Quadrature and sampling error of thermodynamic integration

1. Setting and result

Take a cell of liquid silicon with classical nuclei, at fixed atom number, volume and temperature T. Let U₀(q) be its tight-binding energy and U₁(q) its density-functional (DFT) energy at the atomic positions q. We want the Helmholtz free-energy difference ΔA = A(1) − A(0), which converts the tight-binding free energy into the DFT one. Couple the two energies linearly:

U = U₀ + λ ΔU,   ΔU = U₁ − U₀,
Z(λ) = ∫ exp(−βU) dq,   A(λ) = −kT ln Z(λ).

Here k is Boltzmann's constant and β = 1/(kT). The kinetic free energy does not depend on λ and cancels in ΔA. Assume that Z is finite on an open interval containing 0 ≤ λ ≤ 1, so that all moments of ΔU are finite and we may differentiate under the integral.

Angle brackets denote canonical averages. Write μ(λ) for the mean of ΔU at coupling λ and var(λ) for its variance, with end values ⟨ΔU⟩₀, ⟨ΔU⟩₁, var₀ and var₁.

Choose M panels of width h = 1/M, with nodes λᵢ = ih for i = 0, …, M. The trapezoid sum is Qₕ = Σ wᵢ μ(λᵢ), with wᵢ = h/2 at the two ends and wᵢ = h elsewhere. We shall show that its quadrature error is

Qₕ − ΔA = h² (var₀ − var₁)/(12kT) − Rₕ,   Rₕ = O(h⁴).   (1)

Setting h = 1 gives the two-point rule, with remainder R₁:

ΔA = (⟨ΔU⟩₀ + ⟨ΔU⟩₁)/2 + (var₁ − var₀)/(12kT) + R₁.   (2)

A simulation replaces each μ(λᵢ) by the mean of nᵢ samples from an equilibrium run, the runs being independent of one another. Put sᵢ² = var(λᵢ), and let gᵢ be the statistical inefficiency, the factor by which correlation within a long run multiplies the variance of its mean. To leading order in the 1/nᵢ, the estimate of Qₕ has the variance

V = Σ wᵢ² sᵢ² gᵢ/nᵢ.   (3)

Let one sample cost cᵢ, and fix the budget C = Σ cᵢnᵢ. With bᵢ = wᵢsᵢ√gᵢ and L = Σ bᵢ√cᵢ, the variance is least for

nᵢ = (C/L) bᵢ/√cᵢ,   where   V = L²/C.   (4)

For equal costs this is nᵢ ∝ wᵢsᵢ√gᵢ.

2. First route: derivatives and integration by parts

Slope of the integrand. Differentiating Z gives dZ/dλ = −βZμ. Hence dA/dλ = μ, and ΔA is the integral of μ from 0 to 1. Now differentiate the quotient μ = ∫ ΔU exp(−βU) dq / Z. The numerator contributes −β⟨ΔU²⟩ and the denominator +βμ², so

μ′(λ) = −β var(λ).   (5)

The fluctuations at a node therefore supply the slope of the integrand there.

One panel. Let f(x) = μ(λᵢ + x) for 0 ≤ x ≤ h, and introduce

p(x) = x²(h − x)²/24.

Both p and p′ vanish at the two ends, where p″ = h²/12. Also p‴ = x − h/2 and p⁗ = 1. Four integrations by parts over the panel give

∫ p f⁗ dx = [p f‴ − p′f″ + p″f′ − p‴f] + ∫ f dx,

where the bracket is the value at h minus the value at 0. Inserting the end values and rearranging,

∫ f dx = (h/2)[f(0) + f(h)] − (h²/12)[f′(h) − f′(0)] + ∫ p f⁗ dx.   (6)

All panels. Add (6) over the M panels. The first terms build Qₕ, and the slopes at interior nodes cancel in pairs:

ΔA = Qₕ − (h²/12)[μ′(1) − μ′(0)] + Rₕ.

Here Rₕ is the sum of the last integrals. The weight p is non-negative and has area h⁵/720 on each of the 1/h panels. The mean value theorem for integrals then gives

Rₕ = h⁴ μ⁗(ξ)/720   (7)

for some ξ between 0 and 1. Substituting (5) for the two slopes proves (1) and (2).

Sampling variance. Consider one stationary run of n samples with variance s², and let r(j) be the correlation coefficient of samples j steps apart. The variance of their mean is the sum of all n² covariances divided by n². There are n diagonal terms and 2(n − j) terms at lag j, so

variance of the mean = (s²/n)[1 + 2 Σ (1 − j/n) r(j)],

with j running from 1 to n − 1. If Σ|r(j)| is finite, dominated convergence takes the bracket, for large n, to

g = 1 + 2 Σ r(j),   j = 1, 2, …

Variances of independent runs add with squared weights, which proves (3).

Allocation. Treat the nᵢ as positive real numbers and make V + ν(Σ cᵢnᵢ − C) stationary, with a Lagrange multiplier ν. Since V = Σ bᵢ²/nᵢ, this requires bᵢ²/nᵢ² = νcᵢ, or nᵢ = bᵢ/√(νcᵢ). The budget fixes √ν = L/C, and substitution gives V = L²/C. Because V is strictly convex and the constraint is linear, this point is the global minimum, which proves (4).

3. Second route: reweighting, spectra and an inequality

Reweighting. This route compares neighbouring ensembles without integrating over λ. Define the cumulants κₘ of ΔU at coupling λ through

K(t; λ) = ln⟨exp(tΔU)⟩ = Σ κₘ tᵐ/m!,   m ≥ 1,

so that κ₁ = μ and κ₂ = var. Moving from λ to λ + h multiplies each Boltzmann weight by exp(τΔU), where τ = −βh. The free-energy step δA and the new generating function are therefore

δA = −kT K(τ; λ),
K(t; λ + h) = K(t + τ; λ) − K(τ; λ).

Expanding the second relation in t expresses the cumulants at the far node through those at the near node:

κⱼ(λ + h) = Σ κₘ τᵐ⁻ʲ/(m − j)!,   m ≥ j.   (8)

Matching the series. Define the panel's trapezoid value P = (h/2)[μ(λ) + μ(λ + h)] and its variance term Y = (βh²/12)[var(λ + h) − var(λ)]. Using (8), together with −kTτ = h and βh² = −hτ, we obtain

δA = hκ₁ + h Σ κₘ τᵐ⁻¹/m!,   m ≥ 2,
P = hκ₁ + (h/2) Σ κₘ τᵐ⁻¹/(m − 1)!,   m ≥ 2,
Y = −(h/12) Σ κₘ τᵐ⁻¹/(m − 2)!,   m ≥ 3.

In δA − P − Y the terms in κ₁ and κ₂ cancel. For m ≥ 3 the coefficient of hκₘτᵐ⁻¹ is

1/m! − 1/[2(m − 1)!] + 1/[12(m − 2)!] = (m − 3)(m − 4)/(12 m!).

It vanishes for m = 3 and m = 4, leaving

δA − P − Y = h Σ (m − 3)(m − 4) κₘ τᵐ⁻¹/(12 m!),   m ≥ 5.   (9)

The first surviving term is β⁴h⁵κ₅/720. Equation (8) with j = 1 shows that μ⁗ = β⁴κ₅, so this term agrees with (7).

Convergence. Z is analytic for complex λ near the segment from 0 to 1 and positive on it. There is thus a radius ρ > 0 such that ln Z is analytic, with modulus below a common bound B, in every disc of that radius centred on the segment. Since K(t; λ) = ln Z(λ − t/β) − ln Z(λ), Cauchy's estimate gives βᵐ|κₘ|/m! ≤ B/ρᵐ. The series therefore converge for h < ρ, and (9) is O(h⁵) uniformly in λ.

Now add the 1/h panels. The δA sum to ΔA, the P sum to Qₕ, and the Y telescope to βh²(var₁ − var₀)/12. The remainders total O(h⁴). This proves (1), and (2) follows when ρ > 1.

Sampling variance. Let a run have the power spectrum S(ω), normalised so that its covariance at lag j is (1/2π) ∫ S(ω) cos(jω) dω over −π ≤ ω ≤ π. Averaging n samples is a linear filter. Summing its geometric series gives the squared gain sin²(nω/2)/[n² sin²(ω/2)], so

n × (variance of the mean) = ∫ S(ω) Φ(ω) dω,
Φ(ω) = sin²(nω/2)/[2πn sin²(ω/2)].

The Fejér kernel Φ is non-negative and has unit area. Outside any fixed interval around ω = 0 it is bounded by a constant times 1/n. If S is continuous at zero, the integral therefore tends to S(0). Setting g = S(0)/s² and adding the independent runs proves (3).

Allocation. Apply the Cauchy–Schwarz inequality to the vectors with components bᵢ/√nᵢ and √(cᵢnᵢ):

V C = (Σ bᵢ²/nᵢ)(Σ cᵢnᵢ) ≥ (Σ bᵢ√cᵢ)² = L².

Equality holds when the vectors are parallel, that is, when nᵢ ∝ bᵢ/√cᵢ. Scaling these counts to the budget proves (4).

4. What each route assumes

Both routes assume classical canonical statistics, linear coupling and a finite Z on an open interval containing both end states. For the sampling error they assume stationary, mutually independent runs in the limit of large nᵢ. The grid is fixed, and sᵢ, gᵢ and cᵢ are positive and independent of run length.

Equations (1) and (2) contain ensemble variances, whereas (3) describes the plain trapezoid estimate. If sample variances are inserted in the correction term, their noise is not included in (3).

The first route uses four continuous derivatives of μ on the real segment, which the premise on Z provides. Its remainder (7) holds for every M, including M = 1. It needs absolutely summable correlations, and it treats the sample counts as continuous.

The second route needs h < ρ, a condition on Z at complex λ. In return it gives each panel's remainder as a series in the cumulants of a single ensemble. It needs a spectrum that is continuous at zero frequency. Summable correlations guarantee this, because then S(ω) = s²[1 + 2 Σ r(j) cos(jω)], and the two definitions of g coincide. Its bound on (3) also holds for integer counts.

5. A model of the switch

Take 64 atoms at 1800 K. As an assumed model of the tight-binding to DFT switch, let U₀ be a sum of D = 189 harmonic terms, three per atom less three for the centre of mass. Let U₁ = (1 + a)U₀, with an assumed stiffness mismatch a = 0.5. All numbers below belong to this model and are per cell.

Gaussian integration gives Z ∝ (1 + aλ) raised to the power −D/2, so

ΔA = (DkT/2) ln(1 + a) = 5.943 eV,
μ(λ) = (DkT/2) a/(1 + aλ),
var(λ) = (D/2)(akT)²/(1 + aλ)².

The singularity of ln Z lies at λ = −1/a, more than one unit from the segment, so both routes apply even at h = 1. With these ensemble values, the terms of (1) are, in meV:

h       Qₕ − ΔA       h² term       Rₕ
1       164.193       169.654       5.460
1/2     42.043       42.413       0.371
1/4     10.580       10.603       0.024

Going from h = 1/2 to h = 1/4 divides the trapezoid error by 3.97 and the remainder by 15.6, against limiting factors of 4 and 16. Since μ⁗ = 12DkTa⁵/(1 + aλ)⁵, equation (7) places R₁ between 2.01 and 15.3 meV, and the tabulated value lies in that range.

For sampling, take h = 1/2 and a budget of 12000 samples, each costing one DFT evaluation (cᵢ = 1). Assume inefficiencies of 10, 20 and 40 at λ = 0, 1/2 and 1. The standard deviations sᵢ are 0.754, 0.603 and 0.503 eV, and (4) assigns 2611, 5908 and 3481 samples after rounding. The standard error √V is then 25.0 meV, compared with 26.5 meV for equal run lengths.

Each sample mean is unbiased, so the mean-square error of the trapezoid estimate is (Qₕ − ΔA)² + V. With optimal allocation on this grid, the two parts are equal at a budget of 4250 samples. The chosen budget exceeds that value, so the quadrature error is the larger part, and longer runs leave that part unchanged.

The remainder Rₕ falls about twice as steeply as the trapezoid error Qₕ − ΔA on logarithmic axes, with slopes tending to −4 and −2 as the number of panels M grows. Both curves belong to the model with 64 atoms, T = 1800 K and a = 0.5, and are continued smoothly between whole values of M. The horizontal line is the standard error of 25.0 meV found for h = 1/2 and 12000 samples; on that grid the trapezoid error lies above it, while the remainder left by correcting with the ensemble variances lies far below.

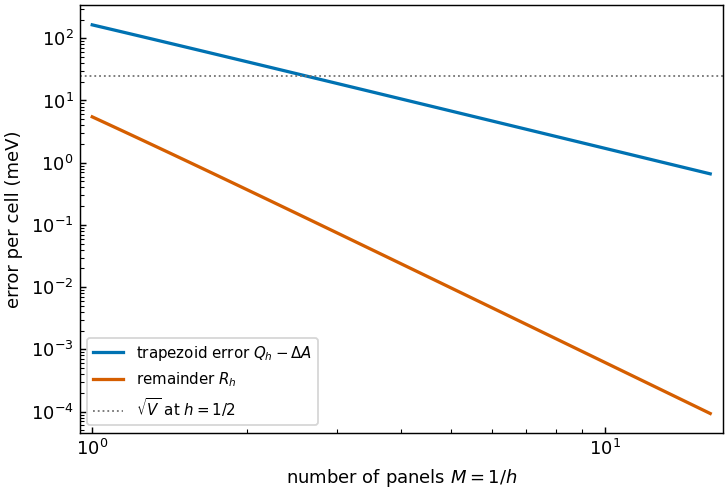

